# Which correction matters? Electron capture by an oxide trap

A trap in SiO₂ captures an electron, and its atoms relax. The harmonic model has three vibrations, with model parameters that belong to no identified defect. The figure is a cut along the softest one, with the other two held at the initial equilibrium. The final state's full minimum lies at −0.5 eV, below anything on this cut.

**Problem.** Rank four trial corrections by how far they move the mean vertical energy gap, and by how much they change its spread at 300 K. The root-mean-square value of $x$ is 0.053 Å. The other two modes add 0.109 eV² to the reference variance.

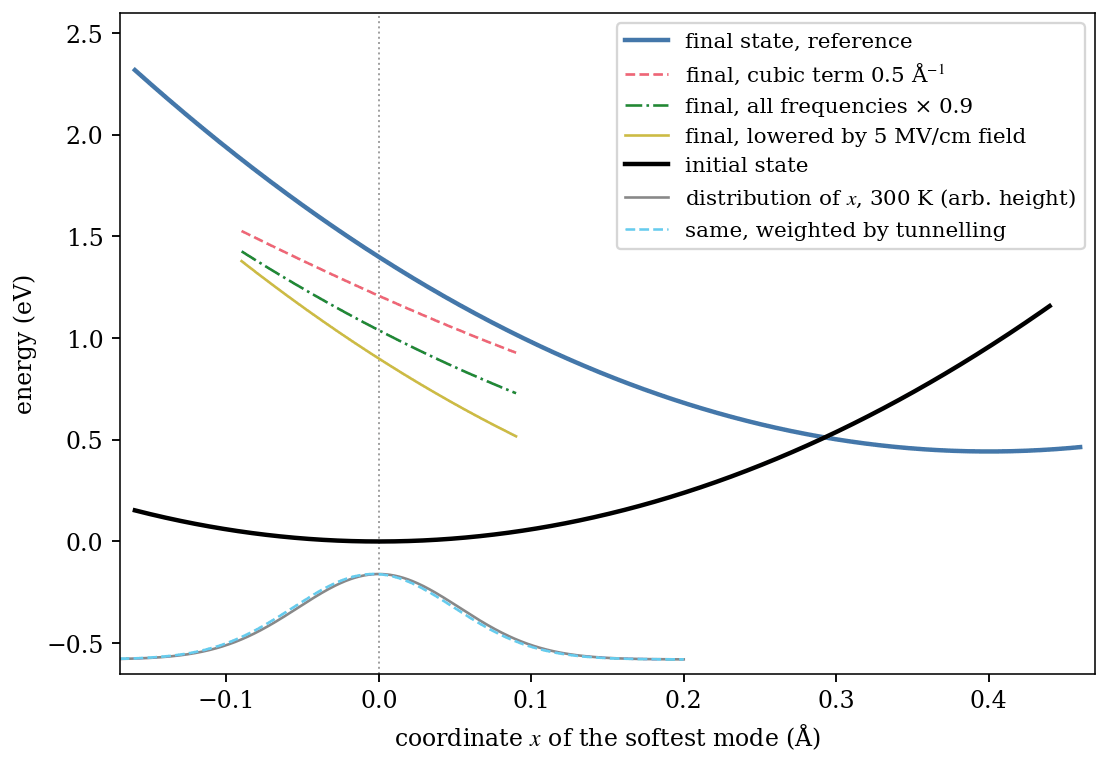

## The mean

On the dotted line the initial energy is zero, so the height of each final-state curve is the gap itself. The yellow curve lies 0.5 eV below the blue one. This is the shift of a unit charge 1 nm from the interface in 5 MV/cm, so each MV/cm is worth 0.1 eV.

Use that as a ruler. The salmon curve's drop matches a field of about 2 MV/cm; convert the green drop the same way. Averaging over the vibrations deepens these two drops by only about 0.01 eV.

For tunnelling, compare the two bell curves on their flanks. A coupling $e^{-\kappa x}$ with $\kappa=0.627$ Å⁻¹ moves the centre by

$$-2\kappa\langle x^2\rangle=-2(0.627)(0.053)^2=-0.0035\ \text{Å}.$$

Between $x=-0.1$ and $0.1$ Å the blue curve falls by about 0.96 eV, while the black curve has equal heights at both ends. The gap therefore falls by 4.8 eV/Å, and the mean *rises* by $0.0035\times4.8\approx0.017$ eV. A field of under 0.2 MV/cm would do as much. This holds for a coupling that does not vanish near $x=0$.

## The spread

Now slopes count, not heights. The reference standard deviation is

$$\sqrt{(4.8\times0.053)^2+0.109}\approx0.42\ \text{eV}.$$

- **Field:** yellow runs parallel to blue, so the spread is unchanged.
- **Cubic term:** salmon is the flattest of the short curves. It falls by 0.60 eV over 0.18 Å, so the soft mode contributes $0.60/0.18\times0.053\approx0.18$ eV. The other modes keep their share, and the total is $\sqrt{0.18^2+0.109}\approx0.38$ eV.
- **Frequencies:** green is steeper than salmon, yet this correction narrows the line more. It scales the slopes of all three modes by $0.9^2$, giving $0.81\times0.42\approx0.34$ eV.

## The scale

The field moves the mean most and leaves the width alone; softer frequencies change both strongly; tunnelling hardly moves the mean.

The first place is not secure. At $x=0$ the final state stores $1.4+0.5=1.9$ eV of vibrational energy, which scales as the frequency ratio squared, $r^2$. Setting $1.9(1-r^2)=0.5$ gives $r\approx0.86$: slightly more softening than drawn would rival the 5 MV/cm field.